# Oxygen adsorption and the sign of a melt's surface-tension slope

## Problem 1. How much of the surface is covered?

**Lecturer:** A flat melt surface at temperature $T$ and fixed total pressure is in equilibrium with the oxygen dissolved beneath it. With $R$ the gas constant, the premises are these.

1. The surface carries $G$ moles of equivalent sites per unit area. This saturation coverage $G$ is independent of temperature and oxygen content. Each site is empty or holds one oxygen atom, and adsorbed atoms do not interact. The occupied fraction is $q$, and the surface excess of oxygen is $Gq$.
2. The solution is dilute and obeys Henry's law. The activity $a$ is the oxygen mole fraction divided by a fixed reference mole fraction, and the chemical potential per mole of oxygen atoms is $\mu=\mu^\circ(T)+RT\ln a$. The solvent keeps the chemical potential of the pure melt.
3. Moving one mole of oxygen atoms from the standard state $a=1$ onto specified sites changes the enthalpy by $H$ and the entropy by $S$, both independent of temperature. Exothermic adsorption means $H<0$.
4. No oxide film or other second phase forms.

Find the equilibrium coverage $q$.

### Solution

**Student:** If $H$ is negative, every adsorbed atom releases heat, so I would fill every site.

**Lecturer:** That minimises the enthalpy. A surface that exchanges atoms with a reservoir at given $T$ and $\mu$ minimises its grand potential, which contains the entropy too. There are $N!/[(Nq)!\,(N-Nq)!]$ ways to occupy a fraction $q$ of $N$ sites. For large $N$, Stirling's formula gives the mixing entropy per mole of sites,

$$s_{\rm mix}=-R\,[\,q\ln q+(1-q)\ln(1-q)\,].$$

Taking a mole of oxygen from the melt at activity $a$ onto specified sites costs the free energy $H-TS-RT\ln a$. The layer therefore adds to the grand potential per unit area the amount

$$\omega=G\,[\,q\,(H-TS-RT\ln a)-Ts_{\rm mix}\,].\tag{1}$$

Define the adsorption constant $K$ and the abbreviation $u$ by

$$K=\exp\left(\frac{S}{R}-\frac{H}{RT}\right),\qquad u=Ka.\tag{2}$$

Then $H-TS-RT\ln a=-RT\ln u$, and

$$\omega=RTG\,[-q\ln u+q\ln q+(1-q)\ln(1-q)\,].\tag{3}$$

**Student:** The derivatives are

$$\frac{\partial\omega}{\partial q}=RTG\ln\frac{q}{u(1-q)},\qquad \frac{\partial^2\omega}{\partial q^2}=\frac{RTG}{q(1-q)}.$$

Why should the minimum not sit at the end point $q=1$ when the binding is strong?

**Lecturer:** For any finite $u$ the first derivative tends to $+\infty$ as $q\to1$, so emptying a few sites of a full layer lowers $\omega$. The second derivative is positive throughout $0<q<1$, so the zero of the first derivative is the unique minimum. It lies at $q/(1-q)=u$, which is the Langmuir isotherm

$$q=\frac{Ka}{1+Ka}.\tag{4}$$

## Problem 2. What does the layer do to the surface tension?

**Lecturer:** The surface tension $\gamma$ of a flat liquid surface is its excess grand potential per unit area. Call the value for the oxygen-free surface $\gamma_0(T)$. Find $\gamma(T,a)$ and check it against the Gibbs adsorption equation.

### Solution

**Student:** So $\gamma=\gamma_0+\omega$, with $\omega$ at its minimum. Equation (4) gives $\ln q=\ln u-\ln(1+u)$ and $\ln(1-q)=-\ln(1+u)$. In the bracket of (3) the two terms in $q\ln u$ cancel, and $-\ln(1+u)$ remains with the weight $q+(1-q)=1$. Hence

$$\gamma=\gamma_0(T)-RTG\ln(1+Ka).\tag{5}$$

I distrust this. Once the sites are nearly full, extra oxygen in the melt hardly changes the layer, yet your $\gamma$ keeps falling.

**Lecturer:** The work of creating new surface includes the work of taking its oxygen out of the melt. Each new unit of area removes $Gq$ moles from a reservoir at chemical potential $\mu$. Raising $\mu$ by $d\mu$ makes that area cheaper by $Gq\,d\mu$, even if $q$ has stopped growing. This is the Gibbs adsorption equation, $d\gamma=-Gq\,d\mu$ at fixed $T$. Differentiating (5) gives

$$\left(\frac{\partial\gamma}{\partial\ln a}\right)_T=-RTG\,\frac{u}{1+u}=-RTGq,\tag{6}$$

which is the same statement, since $d\mu=RT\,d\ln a$ at fixed $T$.

**Student:** Then a large enough activity makes $\gamma$ negative.

**Lecturer:** A flat surface with negative $\gamma$ would lower its grand potential by growing in area. We therefore add a fifth premise, $\gamma>0$, which restricts (5) to $\ln(1+Ka)<\gamma_0/(RTG)$.

## Problem 3. What is the temperature slope at fixed activity?

**Lecturer:** Write $\gamma_0'=d\gamma_0/dT$ and $\gamma_a'=(\partial\gamma/\partial T)_a$. By premise 2, fixed activity means fixed oxygen content of the melt. Find $\gamma_a'$.

### Solution

**Student:** I get $\gamma_0'-RG\ln(1+Ka)$. The oxygen term is negative, so a falling surface tension just falls faster.

**Lecturer:** You held $K$ fixed along with $a$. By (2), $d\ln K/dT=H/(RT^2)$, so at fixed activity

$$\frac{\partial u}{\partial T}=\frac{uH}{RT^2},\qquad \frac{\partial q}{\partial T}=q(1-q)\,\frac{H}{RT^2}.\tag{7}$$

The logarithm in (5) then has the derivative

$$\frac{\partial}{\partial T}\ln(1+u)=\frac{1}{1+u}\,\frac{uH}{RT^2}=\frac{qH}{RT^2}.$$

Multiplying by $-RTG$ gives the term you lost, and the full slope is

$$\boxed{\;\gamma_a'=\gamma_0'-RG\ln(1+Ka)-\frac{GHq}{T}\;}\tag{8}$$

**Student:** For $H<0$ the last term is positive. But (5) says that oxygen lowers $\gamma$ at every temperature. How can it also make $\gamma$ rise?

**Lecturer:** The value and the slope are separate questions. The surface tension lies below $\gamma_0$ by $RTG\ln(1+u)$. For $H<0$, equation (7) shows that heating lowers $u$ and drives oxygen off the surface. If this makes the gap close faster than $\gamma_0$ falls, $\gamma$ rises while staying below $\gamma_0$.

## Problem 4. When is the slope positive?

**Lecturer:** From here on take $\gamma_0'<0$. At a given temperature, find the condition on $H$ for $\gamma_a'>0$, and find the activities at which it can be met.

### Solution

**Student:** For $a>0$ the first two terms of (8) are negative. If $H\ge0$ the third cannot be positive, so the adsorption must be exothermic. I would say that is the whole condition.

**Lecturer:** It is necessary, but the third term must also outweigh the other two. Solving $\gamma_a'>0$ for $H$ at a given value of $Ka$ gives

$$H<H_c,\qquad H_c=-\frac{T}{Gq}\,\bigl[\,|\gamma_0'|+RG\ln(1+Ka)\,\bigr].\tag{9}$$

**Student:** If the binding is too weak, I can make up for it by adding oxygen, because that raises $q$.

**Lecturer:** The gain is bounded, since $q<1$, while the logarithm grows without bound. Introduce two pure numbers,

$$h=-\frac{H}{RT},\qquad b=\frac{|\gamma_0'|}{RG}.$$

Equation (8) becomes

$$\gamma_a'=RG\,[\,f(u)-b\,],\qquad f(u)=\frac{hu}{1+u}-\ln(1+u).\tag{10}$$

At fixed temperature, changing the oxygen content changes $u$ and leaves $h$ and $b$ alone. We have $f(0)=0$ and

$$\frac{df}{du}=\frac{h}{(1+u)^2}-\frac{1}{1+u}=\frac{h-1-u}{(1+u)^2}.$$

**Student:** So for $h\le1$ the function falls from zero and never reaches the positive number $b$. For $h>1$ it rises to a maximum at $u=h-1$, where

$$f_{\max}=h-1-\ln h,$$

and then falls towards $-\infty$.

**Lecturer:** It follows that (8) is positive at some activity if and only if

$$h>1\quad\text{and}\quad h-1-\ln h>b.\tag{11}$$

When (11) holds, $f(u)=b$ has two roots, $u_-$ and $u_+$, one on each side of $h-1$. The slope is positive in the window $u_-<Ka<u_+$. Both too little and too much oxygen leave it negative.

## Problem 5. Is a positive slope compatible with thermodynamics?

**Lecturer:** Express $\gamma_a'$ through entropies, starting from (1), and show that the answer agrees with (8).

### Solution

**Student:** A temperature derivative of a free energy is minus an entropy. A positive slope would need a negative entropy, and I do not accept that.

**Lecturer:** Work out which entropy it is. In differentiating $\gamma_0+\omega$, the change of $q$ contributes nothing, because $\partial\omega/\partial q=0$ at equilibrium. Differentiating (1) at fixed $q$ and $a$ gives

$$\gamma_a'=\gamma_0'-G\,(s_{\rm mix}+q\,\Delta S),\qquad \Delta S=S+R\ln a.\tag{12}$$

Put $s^\circ=-d\mu^\circ/dT$. Dissolved oxygen has the partial molar entropy $s^\circ-R\ln a$, and oxygen on specified sites has $s^\circ+S$. Their difference is $\Delta S$. Thus $G(s_{\rm mix}+q\Delta S)$ is the entropy of the layer minus the entropy that the same atoms would have in the melt. Such a difference can be negative while both entropies are positive. The layer is stable for either sign, since $\partial^2\omega/\partial q^2>0$.

**Student:** But (12) contains no $H$, and you have just made $H$ responsible for the reversal.

**Lecturer:** Equation (2) ties them together: $\Delta S=H/T+R\ln u$. At the equilibrium coverage, $s_{\rm mix}=R[\ln(1+u)-q\ln u]$. The terms in $q\ln u$ cancel in the sum,

$$s_{\rm mix}+q\,\Delta S=R\ln(1+u)+\frac{qH}{T},$$

so (12) is (8). At given $T$ and $Ka$, a more negative $H$ means a larger loss of entropy on adsorption. The slope is positive when the loss $-Gq\Delta S$ exceeds the sum of the mixing entropy $Gs_{\rm mix}$ and $|\gamma_0'|$.

## Problem 6. Does the slope stay positive on heating?

**Lecturer:** Take $\gamma_0$ linear in $T$ and $H<0$. Suppose that $\gamma_a'>0$ at a temperature $T_1$, where $Ka=u_1$. Find how the slope changes when the melt is heated at fixed activity.

### Solution

**Student:** The two oxygen terms of (8) have opposite signs and both depend on temperature. The slope might change sign several times.

**Lecturer:** Differentiate them with (7). The logarithmic term gives $-GHq/T^2$. The last term gives $+GHq/T^2$ from its factor $1/T$, and $-(GH/T)\,\partial q/\partial T$ from the coverage. The first two contributions cancel, and $\gamma_0'$ is constant, so

$$\left(\frac{\partial^2\gamma}{\partial T^2}\right)_a=-\frac{GH^2\,q(1-q)}{RT^3}<0.\tag{13}$$

The slope decreases steadily with temperature and can pass through zero at most once.

**Student:** A decreasing slope need not reach zero.

**Lecturer:** This one does. As $T\to\infty$ in the formula, $u$ tends to the finite value $a\,e^{S/R}$ and the last term of (8) vanishes. The slope tends to $\gamma_0'-RG\ln(1+a\,e^{S/R})$, which is negative. There is therefore one turning temperature $T^*>T_1$, and by (13) the surface tension has its maximum there. To find it, insert

$$u(T)=u_1\exp\left[-\frac{H}{R}\left(\frac1T-\frac1{T_1}\right)\right]\tag{14}$$

into (8) and solve

$$-\frac{H}{RT^*}\,\frac{u(T^*)}{1+u(T^*)}-\ln\bigl[1+u(T^*)\bigr]=b.\tag{15}$$

The root describes the melt if the five premises hold up to $T^*$.

## Problem 7. What changes if the gas is held fixed instead?

**Lecturer:** Let the melt stay in equilibrium with an ideal gas of inert argon and $\mathrm{O_2}$, with the oxygen partial pressure $p$ held fixed. Take $\tfrac12\mathrm{O_2}\rightleftharpoons\mathrm{O}$ (dissolved) as the sole reaction, with constant standard enthalpy $H_s$ and entropy $S_s$ per mole of oxygen atoms, and standard pressure $p^\circ$. Find the slope $\gamma_p'=(\partial\gamma/\partial T)_p$. Then find the tangential force that a temperature gradient produces along the surface.

### Solution

**Student:** The gas fixes the activity, so (8) should apply unchanged.

**Lecturer:** The gas fixes the activity at each temperature, but the value differs from one temperature to the next. Equating the chemical potential of dissolved oxygen to half that of $\mathrm{O_2}$ gives

$$a=\left(\frac{p}{p^\circ}\right)^{1/2}\exp\left(\frac{S_s}{R}-\frac{H_s}{RT}\right),$$

so $(\partial\ln a/\partial T)_p=H_s/(RT^2)$. The chain rule with (6) adds $-RTGq\cdot H_s/(RT^2)$ to the slope:

$$\gamma_p'=\gamma_0'-RG\ln(1+Ka)-\frac{G\,(H+H_s)\,q}{T}.\tag{16}$$

At fixed $p$, the product $Ka$ is proportional to $\exp[-(H+H_s)/(RT)]$. The results of Problems 4 and 6 therefore carry over with $H+H_s$ in place of $H$. This sum is the enthalpy of adsorption from the gas.

**Student:** Then the sign of a physical slope depends on my choice of standard state.

**Lecturer:** It depends on the process. Changing the reference mole fraction multiplies $a$ by a constant and divides $K$ by the same constant, which leaves $Ka$, $H$ and (8) unchanged. Equations (8) and (16) differ because in the first process the oxygen content of the melt stays fixed, while in the second it follows the gas.

For the force, let the temperature vary along a surface coordinate $x$, and assume local equilibrium at each point. A strip of width $dx$ is pulled by $\gamma(x+dx)$ on one edge and by $\gamma(x)$ on the other, each per unit length of edge. The net force per unit area in the direction of increasing $x$ is the Marangoni stress

$$\tau=\frac{d\gamma}{dx}=\gamma'\,\frac{dT}{dx}.\tag{17}$$

Here $\gamma'$ is $\gamma_a'$ if the activity is uniform along the surface, and $\gamma_p'$ if each point is in equilibrium with a gas of uniform $p$. A negative slope pulls the surface towards the cold side, and a positive slope pulls it towards the hot side.

## Problem 8. A silicon melt under oxygen-bearing argon

**Lecturer:** A silicon melt at $T_1$ = 1700 K has taken up oxygen from argon until $Ka$ = 10. Represent it by a model liquid that stays liquid and obeys the premises above from $T_1$ to 2000 K. The following parameters are all assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| $\gamma_0(T_1)$ | 800 mN/m |
| $\gamma_0'$, constant | −0.3 mN/(m K) |
| $G$ | 1.0 × 10⁻⁵ mol/m² |
| $H$ | −100 kJ/mol |
| $H_s$ | −300 kJ/mol |

Find the surface tension, its slope at fixed activity, the window of positive slope and the turning temperature. Compare with fixed oxygen pressure, and find the stresses for a gradient of 1 K/mm.

### Solution

**Student:** Equation (4) gives $q$ = 0.909. Equation (5) lowers the surface tension by 339 mN/m, to 461 mN/m. The terms of (8) are these.

| Term | Value in mN/(m K) |
|---|---|
| $\gamma_0'$ | -0.300 |
| $-RG\ln(1+Ka)$ | -0.199 |
| $-GHq/T_1$ | 0.535 |
| Sum, $\gamma_a'$ | 0.035 |

The slope is positive. But the sum is smaller in magnitude than each of its terms, so I want an independent check.

**Lecturer:** Use the entropies. Here $\Delta S$ = −39.7 J/(mol K) and $s_{\rm mix}$ = 2.53 J/(mol K). Equation (12) then gives 0.035 mN/(m K), the same slope.

**Student:** Still, the value of $Ka$ alone cannot have decided the sign.

**Lecturer:** It has not. The threshold (9) is $H_c$ = −93.4 kJ/mol, and the assumed $H$ lies below it. If we assume instead $H$ = −80 kJ/mol at the same $Ka$, the adsorption is still exothermic, but the slope is -0.072 mN/(m K), which is negative.

Return to the tabulated $H$. It gives $h$ = 7.07 and $h-1-\ln h$ = 4.12, which exceeds $b$ = 3.61, so (11) is met. The roots of $f(u)=b$ are $u_-$ = 1.98 and $u_+$ = 22.8, and the slope is largest at $Ka$ = 6.07.

**Student:** Our melt is inside the window but past the peak, so more oxygen lowers the slope. At $Ka$ = 50 I find -0.050 mN/(m K), negative again.

Which oxygen contents give a positive slope, and would any do so with the weaker binding? The plot shows (8) against $Ka$ at $T_1$ = 1700 K for both values of $H$, with $G$ and $\gamma_0'$ as tabulated. For $H$ = −100 kJ/mol the slope rises above zero only between $u_-$ = 1.98 and $u_+$ = 22.8, while for $H$ = −80 kJ/mol even its maximum is negative, so no oxygen content reverses the sign.

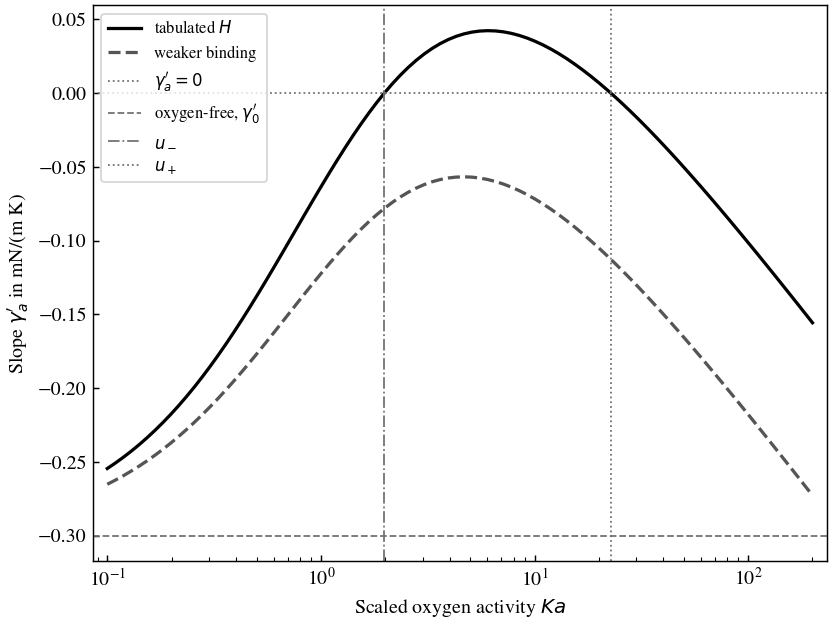

**Lecturer:** Now keep the original oxygen content and heat the melt, with no further exchange with the gas. Equation (15) gives $T^*$ = 1857 K, and (14), (4), (5) and (8) give the following values.

| $T$ in K | $Ka$ | $q$ | $\gamma$ in mN/m | $\gamma_a'$ in mN/(m K) |
|---|---|---|---|---|
| 1700 | 10 | 0.909 | 461.1 | 0.035 |
| 1800 | 6.75 | 0.871 | 463.5 | 0.014 |
| 1857 | 5.50 | 0.846 | 463.9 | 0 |
| 2000 | 3.46 | 0.776 | 461.4 | -0.036 |

The surface tension is positive at both ends of the range and concave by (13), so the fifth premise holds throughout.

**Student:** And if the melt stays in equilibrium with the argon while it is heated?

**Lecturer:** Then (16) applies. The assumed dissolution is exothermic, so heating removes oxygen from the melt as well as from the surface. The slope at $T_1$ is larger, $\gamma_p'$ = 1.64 mN/(m K), and (15) with $H+H_s$ puts the maximum at 1979 K.

Finally, take $x$ to increase towards the hot side and evaluate (17) at $T_1$. The oxygen-free surface feels a stress of −0.30 Pa, directed towards the cold side. With $Ka$ = 10 the stress is 0.035 Pa at uniform activity and 1.6 Pa at uniform oxygen pressure, in both cases directed towards the hot side. In this model of the silicon melt, exothermic oxygen adsorption reverses both the surface-tension slope and the Marangoni stress from $T_1$ up to the respective turning temperature.